## Relative gain and the fragility of decoupling in a two-zone heater plate

### Premises and conventions

A bake plate is divided into two zones, each with its own heater and temperature sensor. The derivation rests on three premises.

1. Each zone has a uniform temperature. Its excess over a constant ambient temperature is $\theta_i$, with $i=1,2$, and the sensor reports $\theta_i$ without lag.
2. Zone $i$ has heat capacity $C_i$ and loses the power $h_i\theta_i$ to the surroundings. The power $g(\theta_1-\theta_2)$ flows through the plate from zone 1 to zone 2. The loss conductances $h_1,h_2$ and the coupling conductance $g$ are measured in W/K. All five parameters are positive constants.
3. Heater $i$ delivers a power $P_i$ without delay and does not reach a power limit. The delivered power equals the commanded power unless a calibration error is introduced explicitly.

The first index of a gain refers to a temperature and the second to a heater. A hat marks a quantity in the controller's model of the plate, as distinct from the plate itself. The identity matrix is $I$, a dagger denotes the conjugate transpose, and a dot denotes a time derivative. Decoupling means steady-state decoupling throughout.

### The gain matrix

By premise 2, conservation of energy in the two zones reads

$$
\begin{aligned}
C_1\dot\theta_1&=P_1-h_1\theta_1-g(\theta_1-\theta_2),\\
C_2\dot\theta_2&=P_2-h_2\theta_2-g(\theta_2-\theta_1).
\end{aligned}
$$

With the column vectors $\boldsymbol\theta=(\theta_1,\theta_2)^T$ and $\mathbf P=(P_1,P_2)^T$, and with $C=\mathrm{diag}(C_1,C_2)$, these balances become

$$
C\dot{\boldsymbol\theta}=\mathbf P-K\boldsymbol\theta,\qquad
K=\begin{pmatrix}h_1+g&-g\\-g&h_2+g\end{pmatrix}. \tag{1}
$$

The conductance matrix $K$ is symmetric. It is also positive definite, because for any nonzero complex vector $\mathbf x$

$$
\mathbf x^\dagger K\mathbf x=h_1|x_1|^2+h_2|x_2|^2+g|x_1-x_2|^2>0. \tag{2}
$$

A free mode $\mathbf x\,e^{st}$ of (1) satisfies $sC\mathbf x=-K\mathbf x$, so that $s=-\mathbf x^\dagger K\mathbf x/\mathbf x^\dagger C\mathbf x$ is negative. Under constant powers the plate therefore settles to the steady state $K\boldsymbol\theta=\mathbf P$. The determinant of $K$ is

$$
D=(h_1+g)(h_2+g)-g^2=h_1h_2+g(h_1+h_2)>0,
$$

in which the terms in $g^2$ have cancelled. Inverting $K$ gives $\boldsymbol\theta=G\mathbf P$, with the steady-state gain matrix

$$
G=K^{-1}=\frac1D\begin{pmatrix}h_2+g&g\\g&h_1+g\end{pmatrix},\qquad \det G=\frac1D. \tag{3}
$$

All four gains are positive. As $g\to\infty$ at fixed losses, each tends to $1/(h_1+h_2)$ and $\det G$ tends to zero: the two heaters then produce the same temperature pattern.

### The relative gain

The effect of heater 1 on zone 1 depends on what heater 2 does meanwhile. If $P_2$ is held constant, a change $\Delta P_1$ produces $\Delta\theta_1=G_{11}\Delta P_1$, so

$$
\left(\frac{\partial\theta_1}{\partial P_1}\right)_{P_2}=G_{11}=\frac{h_2+g}{D}.
$$

If instead a controller adjusts $P_2$ so as to hold $\theta_2$ constant, the steady balance of zone 1 gives $\Delta P_1=(h_1+g)\Delta\theta_1$. Zone 2 now acts as a heat sink at fixed temperature, and

$$
\left(\frac{\partial\theta_1}{\partial P_1}\right)_{\theta_2}=\frac1{K_{11}}=\frac1{h_1+g}.
$$

The **relative gain** $\lambda_{11}$ is defined as the first of these gains divided by the second:

$$
\boxed{\;\lambda_{11}=G_{11}K_{11}=\frac{(h_1+g)(h_2+g)}{h_1h_2+g(h_1+h_2)}=1+\frac{g^2}{D}\;} \tag{4}
$$

The last form follows from $(h_1+g)(h_2+g)=D+g^2$. From here on $\lambda$ stands for $\lambda_{11}$. Since $\lambda>1$, holding the temperature of zone 2 reduces the gain of heater 1 by the factor $1/\lambda$ and leaves its sign unchanged.

The same argument applies to any pair of zone $i$ and heater $j$. When $\theta_i$ changes while the other temperature is held, $\mathbf P=K\boldsymbol\theta$ requires $\Delta P_j=K_{ji}\Delta\theta_i$. The relative gain of the pair is therefore $\lambda_{ij}=G_{ij}K_{ji}$, and (1) and (3) give the relative gain array

$$
(\lambda_{ij})=\begin{pmatrix}\lambda&1-\lambda\\1-\lambda&\lambda\end{pmatrix}. \tag{5}
$$

It is convenient to introduce the coupling fractions

$$
\beta_1=\frac{g}{h_1+g},\qquad \beta_2=\frac{g}{h_2+g},
$$

each of which lies between 0 and 1. By (3) and (4),

$$
\kappa\equiv\frac{G_{12}G_{21}}{G_{11}G_{22}}=\beta_1\beta_2=1-\frac1\lambda. \tag{6}
$$

To find how $\lambda$ depends on the coupling, write $H=h_1+h_2$, so that $D=h_1h_2+gH$. Differentiating (4) gives

$$
\frac{\partial\lambda}{\partial g}=\frac{g\,(2h_1h_2+gH)}{D^2}>0,
$$

so $\lambda$ rises monotonically from its limit 1 at vanishing coupling. Substituting $g=(D-h_1h_2)/H$ for one factor of $g$ in $g^2/D$ gives

$$
\lambda=1+\frac gH-\frac{h_1h_2}{H^2}\,\frac{gH}{D}.
$$

Here $0<gH/D<1$, and $h_1h_2/H^2\le 1/4$ because $H^2-4h_1h_2=(h_1-h_2)^2$. Hence

$$
\frac{g}{h_1+h_2}+\frac34<\lambda<\frac{g}{h_1+h_2}+1. \tag{7}
$$

The relative gain is thus fixed, to within one quarter, by the ratio of the coupling to the total loss. Strong coupling means that this ratio is large compared with 1.

### The gain error that makes the matrix singular

Suppose that the controller's model is assembled from four separately determined gains, and that $G_{11}$ carries a relative error $\varepsilon$ while the other three are correct:

$$
\hat G=\begin{pmatrix}(1+\varepsilon)G_{11}&G_{12}\\G_{21}&G_{22}\end{pmatrix}.
$$

Expanding the determinant gives $\det\hat G=\det G+\varepsilon\,G_{11}G_{22}$. By (3) and (4), $G_{11}G_{22}=\lambda/D=\lambda\det G$, and so

$$
\det\hat G=(1+\varepsilon\lambda)\det G. \tag{8}
$$

A relative error in this one gain appears in the determinant multiplied by $\lambda$. The determinant vanishes at

$$
\boxed{\;\varepsilon_*=-\frac1\lambda,\qquad \hat G_{11}=\left(1-\frac1\lambda\right)G_{11}\;} \tag{9}
$$

Multiplying $G_{11}$ alone by $1-1/\lambda$ therefore makes the gain matrix singular. By (7), the size of the required error is less than $(h_1+h_2)/g$ and tends to zero as the coupling grows.

The power pattern that the singular model fails to see can be identified. The first column of $K$, namely $(h_1+g,\,-g)^T$, is the change of power per kelvin that warms zone 1 and leaves zone 2 unchanged. The model predicts for it the response

$$
\hat G\begin{pmatrix}h_1+g\\-g\end{pmatrix}
=\begin{pmatrix}(1+\varepsilon)\lambda-(\lambda-1)\\0\end{pmatrix}
=\begin{pmatrix}1+\varepsilon\lambda\\0\end{pmatrix}.
$$

The true unit response is the difference between a warming $\lambda$ from heater 1 and a cooling $\lambda-1$ from the reduced power of heater 2. The error acts on the first term and not on the second. At $\varepsilon_*$ the two terms cancel, and below $\varepsilon_*$ the model predicts cooling where the plate warms.

The result extends to any single entry. The determinant is linear in $G_{ij}$, with the cofactor $K_{ji}\det G$ as coefficient. Multiplying $G_{ij}$ by $1+\varepsilon$ thus multiplies the determinant by $1+\varepsilon\lambda_{ij}$. By (5), singularity results when either diagonal gain is lowered by the fraction $1/\lambda$, or when either off-diagonal gain is raised by the fraction $1/(\lambda-1)$.

Smaller errors suffice if they act together. Let each gain carry its own relative error $\varepsilon_{ij}$, with $|\varepsilon_{ij}|\le\rho<1$. Using (6),

$$
\det\hat G=G_{11}G_{22}\left[(1+\varepsilon_{11})(1+\varepsilon_{22})-\kappa(1+\varepsilon_{12})(1+\varepsilon_{21})\right].
$$

Every factor $1+\varepsilon_{ij}$ is positive, so the bracket is smallest when the diagonal errors are $-\rho$ and the off-diagonal errors are $+\rho$. Its value is then $(1-\rho)^2-\kappa(1+\rho)^2$, which decreases with $\rho$ and vanishes when $(1-\rho)/(1+\rho)=\sqrt\kappa$. Solving for $\rho$ and inserting $\kappa=(\lambda-1)/\lambda$ gives

$$
\rho_*=\frac{1-\sqrt\kappa}{1+\sqrt\kappa}=\frac1{\left(\sqrt\lambda+\sqrt{\lambda-1}\right)^2}. \tag{10}
$$

This threshold lies between $1/(4\lambda)$ and $1/[4(\lambda-1)]$.

### What the error does to a decoupler

A decoupler takes two temperature commands $\mathbf v=(v_1,v_2)^T$ and sets the powers to $\mathbf P=\hat G^{-1}\mathbf v$. The steady temperatures are then

$$
\boldsymbol\theta=Q\mathbf v,\qquad Q=G\hat G^{-1}.
$$

A correct model gives $Q=I$, so that each command moves its own zone and leaves the other at rest. The off-diagonal entries of $Q$ measure the cross-coupling that remains when the model is wrong.

Return to the single error $\varepsilon$ in $G_{11}$, with $\varepsilon\ne\varepsilon_*$. The inverse of $\hat G$ is its adjugate divided by the determinant (8), and the factors $1/D$ cancel:

$$
\hat G^{-1}=\frac1{1+\varepsilon\lambda}\begin{pmatrix}h_1+g&-g\\-g&(1+\varepsilon)(h_2+g)\end{pmatrix}. \tag{11}
$$

Multiply this from the left by (3). Apart from the common factor $1/[D(1+\varepsilon\lambda)]$, the first row of the product has the entries $D$ and $\varepsilon g(h_2+g)$. The second row has the entries $0$ and $D+\varepsilon(h_1+g)(h_2+g)=D(1+\varepsilon\lambda)$. Since $g(h_2+g)/D=\lambda\beta_1$,

$$
Q=\begin{pmatrix}\dfrac1{1+\varepsilon\lambda}&\dfrac{\varepsilon\lambda\beta_1}{1+\varepsilon\lambda}\\0&1\end{pmatrix}. \tag{12}
$$

The error enters through the product $\varepsilon\lambda$. As $\varepsilon$ approaches $\varepsilon_*$ from above, the direct gain $Q_{11}$ and the cross-coupling $Q_{12}$ both diverge. Below $\varepsilon_*$ the direct gain is negative.

Equation (12) converts a specification on cross-coupling into one on the model. Require $|Q_{12}|\le\sigma$ for errors of either sign, with $|\varepsilon|\lambda<1$. At a given $|\varepsilon|$ the negative error is the worse one, because it reduces the denominator. The requirement is therefore $|\varepsilon|\lambda\beta_1\le\sigma(1-|\varepsilon|\lambda)$, or

$$
|\varepsilon|\le\frac{\sigma}{\lambda(\beta_1+\sigma)}. \tag{13}
$$

Both $\lambda$ and $\beta_1$ increase with $g$, so the permitted error shrinks as the coupling grows, and it tends to zero in the limit.

### What the error does to a feedback loop

Let two integral controllers with a common rate constant $k>0$ generate the commands from a constant setpoint $\mathbf r$:

$$
\dot{\mathbf v}=k(\mathbf r-\boldsymbol\theta),\qquad \mathbf P=\hat G^{-1}\mathbf v.
$$

Any steady state of this loop has $\boldsymbol\theta=\mathbf r$, whatever the model error. To test whether it is reached, differentiate (1) with respect to time and substitute the control law. The deviation $\mathbf e=\boldsymbol\theta-\mathbf r$ obeys

$$
C\ddot{\mathbf e}+K\dot{\mathbf e}+k\hat G^{-1}\mathbf e=0. \tag{14}
$$

Solutions $\mathbf e=\mathbf x\,e^{st}$ exist at the roots of the quartic

$$
\chi(s)=\det\left(s^2C+sK+k\hat G^{-1}\right). \tag{15}
$$

Its leading coefficient is $C_1C_2>0$, and its constant term is $\chi(0)=k^2/\det\hat G$. For the single error in $G_{11}$ this equals $k^2D/(1+\varepsilon\lambda)$, and there are two cases.

**Case $1+\varepsilon\lambda<0$.** The polynomial is negative at $s=0$ and positive for large real $s$. By the intermediate value theorem it has a positive real root. The loop is unstable for every $k>0$, so slowing the controllers cannot stabilize it. This argument uses nothing about the model except $\det\hat G<0$, and it therefore also covers the worst pattern of four errors with $\rho_*<\rho<1$.

**Case $1+\varepsilon\lambda>0$.** The matrix $\hat G$ is symmetric, with $\hat G_{22}>0$ and a positive determinant. By Sylvester's criterion it is positive definite, and so is its inverse. Let $s$ be any root of (15) and $\mathbf x$ a corresponding null vector. Multiplying the mode equation from the left by $\mathbf x^\dagger$ gives

$$
(\mathbf x^\dagger C\mathbf x)\,s^2+(\mathbf x^\dagger K\mathbf x)\,s+k\,\mathbf x^\dagger\hat G^{-1}\mathbf x=0.
$$

All three coefficients are real and positive. The two roots of this quadratic have a negative sum and a positive product, so they are either both negative or a complex conjugate pair with negative real part. Every mode decays, for every $k>0$.

Under premises 1 to 3, the loop with an error in $G_{11}$ is thus asymptotically stable if and only if

$$
\varepsilon>-\frac1\lambda. \tag{16}
$$

The singular point (9) is the stability boundary of the decoupled loop.

### Which errors the relative gain amplifies

The singular matrix of (9) is not the gain matrix of any plate that satisfies the premises, since $\det G=1/D$ is positive for all positive conductances. A change in $h_1$, $h_2$ or $g$ moves the four gains together, whereas (9) moves one of them independently. Errors in the conductances therefore need their own calculation.

Let the model be built from the positive estimates $\hat h_1=(1+\eta_1)h_1$, $\hat h_2=(1+\eta_2)h_2$ and $\hat g=(1+\eta_g)g$. Then $\hat G^{-1}=\hat K$ has the form given in (1), and $Q-I=G(\hat K-K)$. In this product the terms in $g^2$ cancel, leaving

$$
Q-I=\frac1D\begin{pmatrix}\eta_1h_1(h_2+g)+\eta_g\,gh_2&(\eta_2-\eta_g)\,gh_2\\(\eta_1-\eta_g)\,gh_1&\eta_2h_2(h_1+g)+\eta_g\,gh_1\end{pmatrix}. \tag{17}
$$

Suppose that none of the three relative errors exceeds $\eta$ in magnitude. Each diagonal entry of (17) is a weighted mean of two of them, because its two positive weights add up to $D/D=1$. It is therefore bounded in magnitude by $\eta$. Each off-diagonal entry is bounded by $2\eta$, because $gh_i<D$. Neither bound depends on the coupling. Moreover, $\hat K$ is positive definite by (2), so the argument of the second case above shows that the integral loop is stable.

Errors in heater calibration behave differently. Let the model be correct, but let heater $j$ deliver $1+\delta_j$ times its commanded power, with $\delta_j>-1$. Then $Q=G\,\mathrm{diag}(1+\delta_1,1+\delta_2)\,K$. Write the diagonal matrix as $(1+\delta_2)I+(\delta_1-\delta_2)\,\mathrm{diag}(1,0)$. The second term brings in the product of the first column of $G$ with the first row of $K$, so that

$$
Q=(1+\delta_2)I+(\delta_1-\delta_2)\begin{pmatrix}\lambda&-\lambda\beta_1\\\lambda\beta_2&1-\lambda\end{pmatrix}. \tag{18}
$$

A mismatch between the heaters produces the cross-couplings $Q_{12}=-(\delta_1-\delta_2)\lambda\beta_1$ and $Q_{21}=(\delta_1-\delta_2)\lambda\beta_2$. As $g\to\infty$ at fixed losses, $\beta_1$ and $\beta_2$ tend to 1, while $\lambda$ grows without bound by (7). The mismatch does not make $Q$ singular, because $\det Q=(1+\delta_1)(1+\delta_2)$ is positive.

Strong coupling thus makes decoupling fragile against independent errors in the gain entries and against heater mismatch. It does not amplify relative errors in the three conductances.

### Numerical illustration: a copper-backed resist bake plate

Consider a model of a copper-backed resist bake plate, with a central zone 1 and an outer ring 2. The conductance $g$ represents lateral conduction through the backing. The assumed parameters are $h_1$ = 0.4 W/K, $h_2$ = 0.6 W/K, $g$ = 12 W/K, $C_1$ = 500 J/K and $C_2$ = 500 J/K, with an assumed controller constant $k$ = 0.001 s⁻¹. The results below belong to this model and are not properties of copper.

The determinant of the conductance matrix is $D$ = 12.24 W²/K². Equation (3) gives $G_{11}$ = 1.029 K/W, $G_{22}$ = 1.013 K/W and $G_{12}=G_{21}$ = 0.9804 K/W. With the ring temperature held, the gain of the central heater drops to 0.0806 K/W. The relative gain (4) is $\lambda$ = 12.76, between the bounds 12.75 and 13.00 of (7), and $\beta_1$ = 0.968.

By (9), the gain matrix becomes singular when $G_{11}$ is multiplied by 0.9217. This is a reduction of 7.83 %, to 0.9488 K/W. If all four gains may err independently, (10) shows that errors of 2.04 % suffice. To keep the cross-coupling within $\sigma$ = 0.1 by (13), the error in $G_{11}$ alone must stay within 0.734 %.

The coupling $g$ is varied in the figure, which shows the singularity thresholds (9) and (10) and the permitted error (13) at fixed $h_1$ = 0.4 W/K, $h_2$ = 0.6 W/K and $\sigma$ = 0.1, with the model plate marked at $g$ = 12 W/K. All three shrink as the coupling grows, and they fall as $1/g$ once $g$ is large compared with $h_1+h_2$. In that regime, errors in all four gains need be only about one quarter as large as an error in $G_{11}$ alone to make the matrix singular.

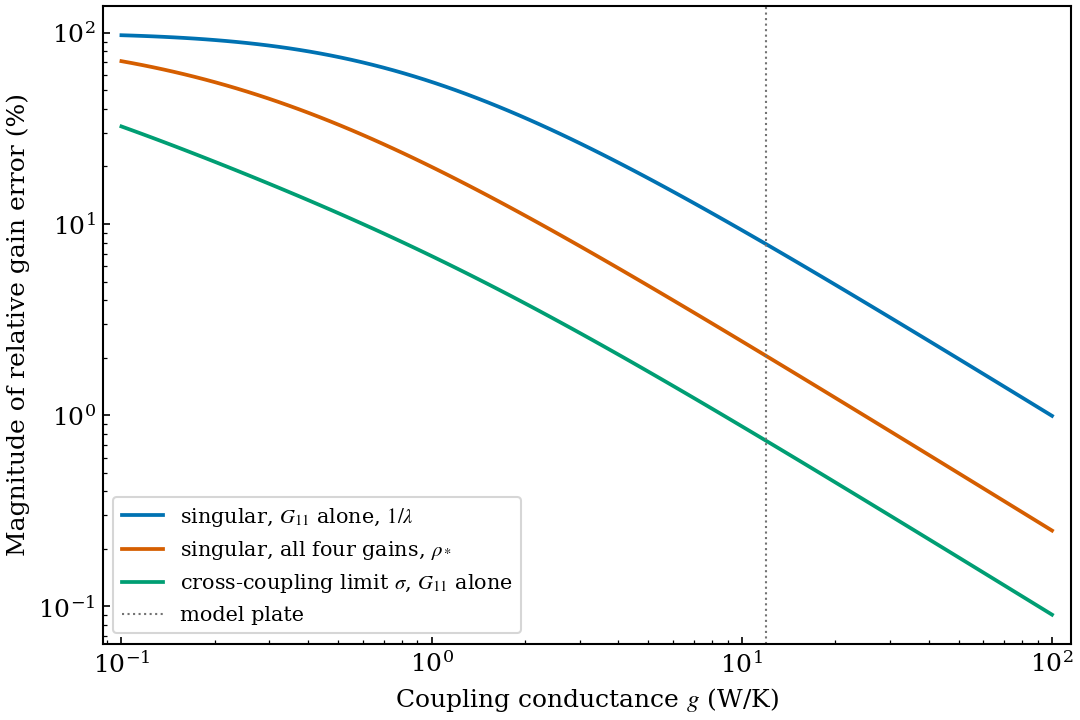

The table evaluates (8), (12) and (16) for five errors in $G_{11}$. The entries $Q_{11}$ and $Q_{12}$ are the steady changes of the central temperature per kelvin of central command and of ring command, respectively.

| $\varepsilon$ (%) | $\det\hat G/\det G$ | $Q_{11}$ | $Q_{12}$ | Integral loop |
|---|---|---|---|---|
| 5.0 | 1.64 | 0.610 | 0.377 | stable |
| -2.0 | 0.745 | 1.34 | −0.332 | stable |
| -5.0 | 0.362 | 2.76 | −1.71 | stable |
| -7.0 | 0.106 | 9.39 | −8.12 | stable |
| -10.0 | −0.276 | −3.62 | 4.47 | unstable |

For a uniform bake at 90 K above ambient, no heat crosses between the zones, and the required powers are 36 W and 54 W. With the error of the second row and without feedback, the decoupler (11) commands 48.3 W and 42.1 W instead. By (12), the ring still reaches its target, while the centre settles 1.00 K too high. Integral feedback removes this offset, since the loop is stable. With the error of the last row, the positive root of (15) is 0.00333 s⁻¹, and the unstable mode grows by a factor of $e$ every 301 s.

With a correct model and heater errors of $\delta_1$ = 1.0 % and $\delta_2$ = -1.0 %, equation (18) gives $Q_{12}$ = −0.247. By comparison, a model that overestimates both losses by 10.0 % and underestimates the coupling by the same percentage has $Q_{12}$ = 0.118 and $Q_{21}$ = 0.0784, from (17). Its integral loop is stable, although each of its three conductances is wrong by 10.0 %, whereas an underestimate of $G_{11}$ alone by the same percentage destabilizes the loop.